\section*{Straggling deficit of fixed free paths}

A Monte Carlo code for implanted profiles moves an ion from collision to collision. The rule that sets the distance between collisions changes the spread of the energy loss even when it leaves the mean loss untouched. The problems below derive this change and evaluate it for a model of Sb in SiO$_2$.

\textbf{Conventions.} The target is a disordered solid with $N$ atoms per volume, and a fraction $c_i$ of them belongs to species $i$. An ion of energy $E$ that passes an atom of species $i$ at impact parameter $p$ transfers the energy $T_i(p)$ to it. The model contains no other energy loss. Collisions beyond a cutoff radius $p_{\max}$ are dropped. The mean free path $L$ belongs to this cutoff through
\begin{equation}
N\pi p_{\max}^2 L = 1 .
\end{equation}
The two integrals over the cross section are
\begin{equation}
S=\sum_i c_i\int_0^{p_{\max}} T_i(p)\,2\pi p\,dp ,\qquad
W=\sum_i c_i\int_0^{p_{\max}} T_i(p)^2\,2\pi p\,dp .
\end{equation}
Lengths are measured along the path of the ion. The functions $T_i(p)$ are held at their values for the starting energy $E$, so the results are rates at that energy. Angle brackets denote the mean over one collision.

\subsection*{Problem 1: one collision}

In each collision the code draws the species with probability $c_i$ and a point uniformly on the disc of radius $p_{\max}$. Express $\langle T\rangle$ and $\langle T^2\rangle$ by $S$ and $W$.

\textbf{Solution.} A uniform point on the disc has an impact parameter between $p$ and $p+dp$ with probability $2\pi p\,dp/(\pi p_{\max}^2)$. Averaging over the point and the species gives
\begin{equation}
\langle T\rangle=\frac{S}{\pi p_{\max}^2},\qquad
\langle T^2\rangle=\frac{W}{\pi p_{\max}^2}.
\end{equation}
The relation between cutoff and free path replaces $1/(\pi p_{\max}^2)$ by $NL$:
\begin{equation}
\langle T\rangle=NLS,\qquad \langle T^2\rangle=NLW .
\end{equation}

\subsection*{Problem 2: fixed free paths}

The code places one collision at the end of every path of length $L$. The draws in different collisions are independent. Find the mean and the variance of the energy loss per length.

\textbf{Solution.} A length $x=nL$ holds $n$ collisions, without any scatter in this number. The mean loss is $n\langle T\rangle$, and division by $nL$ gives the rate $NS$.

Variances of independent draws add. The variance over $x$ is therefore $n$ times that of one collision,
\begin{equation}
n\left(\langle T^2\rangle-\langle T\rangle^2\right)
= n\left(NLW-N^2L^2S^2\right).
\end{equation}
Division by $nL$ gives the variance per length
\begin{equation}
V_{\mathrm{fix}} = NW-LN^2S^2 .
\end{equation}

\subsection*{Problem 3: exponentially distributed free paths}

Now the code draws each free path independently from the density $e^{-\ell/L}/L$, with mean $L$. The collisions themselves are drawn as before. Find the same two rates, and identify the origin of the difference.

\textbf{Solution.} Independent exponential spacings form a Poisson process. The number $n$ of collisions in a length $x$ thus has mean $x/L$ and variance $x/L$. For a given $n$, the loss has mean $n\langle T\rangle$ and variance $n(\langle T^2\rangle-\langle T\rangle^2)$.

The mean over $n$ is $(x/L)\langle T\rangle=NSx$, the same as for fixed paths. The law of total variance adds the mean of the conditional variance and the variance of the conditional mean:
\begin{equation}
\frac{x}{L}\left(\langle T^2\rangle-\langle T\rangle^2\right)
+\frac{x}{L}\langle T\rangle^2
=\frac{x}{L}\langle T^2\rangle .
\end{equation}
With $\langle T^2\rangle=NLW$ the variance per length is
\begin{equation}
V_{\exp}=NW .
\end{equation}
The second term on the left comes from the scatter in the number of collisions. Fixed paths remove this scatter, and the variance they lose per length is
\begin{equation}
V_{\exp}-V_{\mathrm{fix}}=\frac{\langle T\rangle^2}{L}=LN^2S^2 .
\end{equation}

\subsection*{Problem 4: relative deficit and shorter steps}

(a) Write the deficit as a fraction $\delta$ of $V_{\exp}$ and bound it.

(b) A code keeps $p_{\max}$ but advances in fixed steps $\ell\le L$. In each step it draws a point on the larger disc of radius $p_\ell$ with $N\pi p_\ell^2\ell=1$, and sets $T=0$ for points beyond $p_{\max}$. Find the variance per length, and the step for which the relative deficit equals a tolerance $\varepsilon\le\delta$.

\textbf{Solution.} (a) Division of the deficit by $NW$ gives
\begin{equation}
\delta=\frac{LNS^2}{W}=\frac{S^2}{\pi p_{\max}^2W}
=\frac{\langle T\rangle^2}{\langle T^2\rangle}.
\end{equation}
Since $\langle T^2\rangle-\langle T\rangle^2$ is a variance and cannot be negative, $\delta\le 1$. Equality requires the same loss in every collision. Fixed paths then give no straggling at all, while exponential paths still give $NW$.

(b) A point falls inside $p_{\max}$ with probability $p_{\max}^2/p_\ell^2=\ell/L$. Steps without a transfer contribute zero to both moments, so one step has the mean loss $(\ell/L)\langle T\rangle=N\ell S$ and the mean square loss $(\ell/L)\langle T^2\rangle=N\ell W$. The variance of one step, divided by $\ell$, is
\begin{equation}
V_\ell=NW-\ell N^2S^2 .
\end{equation}
The mean loss per length stays $NS$. At $\ell=L$ the result of Problem 2 returns, and for $\ell\to0$ the variance tends to that of exponential paths. The relative deficit is $\ell NS^2/W=\delta\,\ell/L$. Setting it equal to $\varepsilon$ gives
\begin{equation}
\ell_\varepsilon=\frac{\varepsilon W}{NS^2}=\frac{\varepsilon}{\delta}\,L .
\end{equation}

\subsection*{Problem 5: a closed test case}

Let the target have one species, and let ion and atom collide as hard spheres whose centres approach to the distance $R\le p_{\max}$. The largest transfer is $T_m$. Compute $\delta$.

\textbf{Solution.} At contact, the line of centres makes an angle $\alpha$ with the incoming direction of relative motion, where $\sin\alpha=p/R$. Specular reflection gives the centre-of-mass deflection $\theta=\pi-2\alpha$. Elastic scattering from an atom at rest transfers $T=T_m\sin^2(\theta/2)$, hence
\begin{equation}
T(p)=T_m\left(1-\frac{p^2}{R^2}\right)\quad(p\le R),\qquad T(p)=0\quad(p>R).
\end{equation}
With $v=p^2/R^2$ the integrals become
\begin{equation}
S=\pi R^2T_m\int_0^1(1-v)\,dv=\frac{\pi R^2T_m}{2},\qquad
W=\pi R^2T_m^2\int_0^1(1-v)^2dv=\frac{\pi R^2T_m^2}{3}.
\end{equation}
Insertion into the formula for $\delta$ yields
\begin{equation}
\delta=\frac{3R^2}{4p_{\max}^2}.
\end{equation}
For $R=p_{\max}$, fixed paths keep one quarter of the variance. A larger cutoff at the same $R$ adds empty collisions and shortens $L$, which lowers $\delta$ in proportion to $1/p_{\max}^2$.

\subsection*{Problem 6: a soft repulsive potential}

Ion (mass $M_1$, charge number $Z_1$) and atom (mass $M_i$, charge number $Z_i$) repel each other with the model potential
\begin{equation}
U_i(r)=\frac{A_i}{r^2},\qquad A_i=\kappa\,\frac{Z_1Z_ie^2}{4\pi\varepsilon_0}\,a ,
\end{equation}
where $a$ is a screening length and $\kappa$ a pure number. The motion is classical and nonrelativistic, and the atom is at rest before the collision. Derive $T_i(p)$ and reduce $S$ and $W$ to single integrals without units.

\textbf{Solution.} The energy of relative motion and the largest transfer are
\begin{equation}
E_i=\frac{M_i}{M_1+M_i}E,\qquad T_{m,i}=\frac{4M_1M_i}{(M_1+M_i)^2}E .
\end{equation}
The classical deflection angle, written with $w=1/r$, is
\begin{equation}
\theta=\pi-2p\int_0^{w_{\max}}\frac{dw}{\sqrt{1-U_i/E_i-p^2w^2}} ,
\end{equation}
where the root vanishes at $w_{\max}$. Set $q_i^2=A_i/E_i$ and $b^2=p^2+q_i^2$. The radicand is then $1-b^2w^2$, the upper limit is $1/b$, and the integral equals $\pi/(2b)$. This gives
\begin{equation}
\theta=\pi\left(1-\frac{p}{\sqrt{p^2+q_i^2}}\right),\qquad
T_i(p)=T_{m,i}\cos^2\!\left(\frac{\pi}{2}\,\frac{p}{\sqrt{p^2+q_i^2}}\right).
\end{equation}
The variable $s=p/\sqrt{p^2+q_i^2}$ obeys $p^2=q_i^2s^2/(1-s^2)$, so that
\begin{equation}
2p\,dp=q_i^2\,\frac{2s\,ds}{(1-s^2)^2}.
\end{equation}
Define
\begin{equation}
J_k(\sigma)=\int_0^\sigma\cos^{2k}\!\left(\frac{\pi s}{2}\right)\frac{2s}{(1-s^2)^2}\,ds,
\qquad \sigma_i=\frac{p_{\max}}{\sqrt{p_{\max}^2+q_i^2}} .
\end{equation}
The contributions of species $i$ are
\begin{equation}
S_i=\pi q_i^2T_{m,i}J_1(\sigma_i),\qquad W_i=\pi q_i^2T_{m,i}^2J_2(\sigma_i),
\end{equation}
and the totals are $S=\sum_ic_iS_i$ and $W=\sum_ic_iW_i$.

\subsection*{Problem 7: Sb in SiO$_2$}

An Sb ion starts with 20 keV in a model oxide with $c_{\mathrm{Si}}=1/3$ and $c_{\mathrm{O}}=2/3$. The assumed atomic density, counting both species, is 66 nm$^{-3}$. The potential of Problem 6 has the assumed screening length $a=$ 0.011 nm and the assumed factor $\kappa=$ 0.4, both the same for Si and O. The masses of Sb, Si and O are 121.76, 28.085 and 15.999 amu, and the charge numbers are 51, 14 and 8. The code uses $L=N^{-1/3}$.

Find the straggling with fixed and with exponential paths, and the step that limits the relative deficit of the variance to 1 percent.

\textbf{Solution.} The free path is $L=$ 0.247 nm. From $N\pi p_{\max}^2L=1$ and $NL^3=1$ follows $p_{\max}=L/\sqrt\pi=$ 0.140 nm. The formulas of Problem 6 then give:

\begin{center}
\begin{tabular}{lll}
Quantity & Si & O \\ \hline
$T_{m,i}$ (keV) & 12.2 & 8.21 \\
$q_i$ (nm) & 0.0347 & 0.0334 \\
$\sigma_i$ & 0.970 & 0.973 \\
$S_i$ (keV nm$^2$) & 0.0350 & 0.0219 \\
$W_i$ (keV$^2$ nm$^2$) & 0.150 & 0.0630
\end{tabular}
\end{center}

Weighting with $c_i$ gives $S=$ 0.0263 keV nm$^2$ and $W=$ 0.0922 keV$^2$ nm$^2$. Both path rules have the mean loss rate $NS=$ 1.73 keV/nm.

The variance per length is
\begin{itemize}
\item with exponential paths, $V_{\exp}=NW=$ 6.08 keV$^2$/nm;
\item with fixed paths, $V_{\mathrm{fix}}=NW-LN^2S^2=$ 5.34 keV$^2$/nm.
\end{itemize}
The relative deficit of the variance is
\begin{equation}
\delta=\frac{LNS^2}{W},
\end{equation}
with the value 12.2 percent. The standard deviation carries the factor $\sqrt{1-\delta}$ and is lower by 6.31 percent. Over one length $L$ it is 1.15 keV with fixed paths and 1.23 keV with exponential paths.

The relative deficit $\delta$ falls as the starting energy $E$ of the Sb ion rises, so fixed paths suppress a larger share of the variance for slow ions. The plot shows $\delta$ against $E$ for the model oxide, with the density 66 nm$^{-3}$, the free path $L=N^{-1/3}$ and the potential parameters $a$ and $\kappa$ held fixed. The vertical line marks the energy of 20 keV used here.

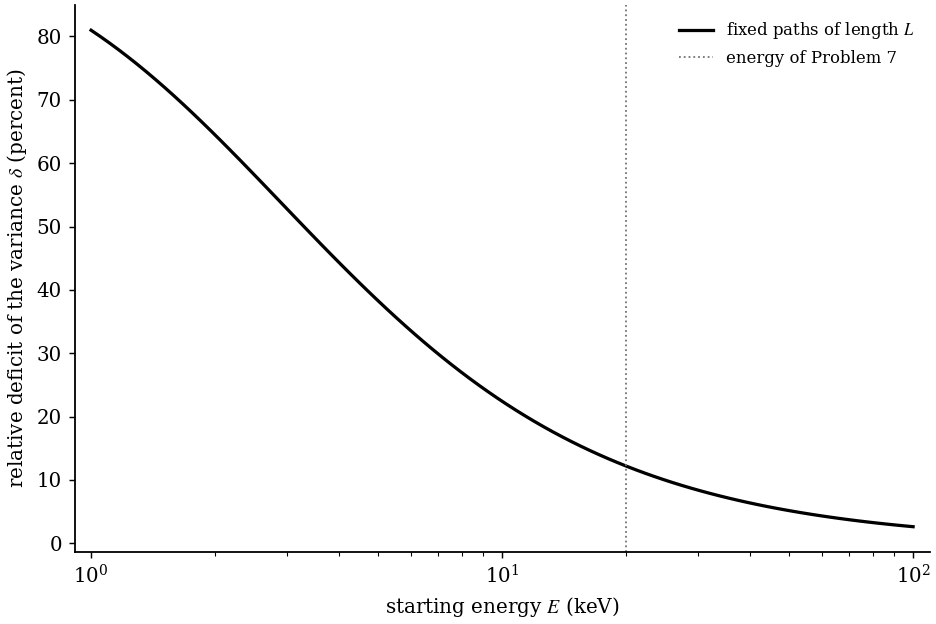

For the tolerance of 1 percent, Problem 4 gives the step $\ell_\varepsilon=$ 0.0203 nm, which means 12.2 steps per length $L$. Each step draws its point on a disc of radius $p_\ell=(\pi N\ell_\varepsilon)^{-1/2}=$ 0.488 nm and transfers energy when the point lies within $p_{\max}$. Exponential free paths remove the deficit without these additional steps.

These values belong to the model oxide with its assumed density and potential. The relation
\begin{equation}
V_{\mathrm{fix}}=NW-LN^2S^2=(1-\delta)\,V_{\exp}
\end{equation}
does not depend on the choice of potential. It rests on independent collisions, uniformly drawn impact points and transfer functions held at the starting energy.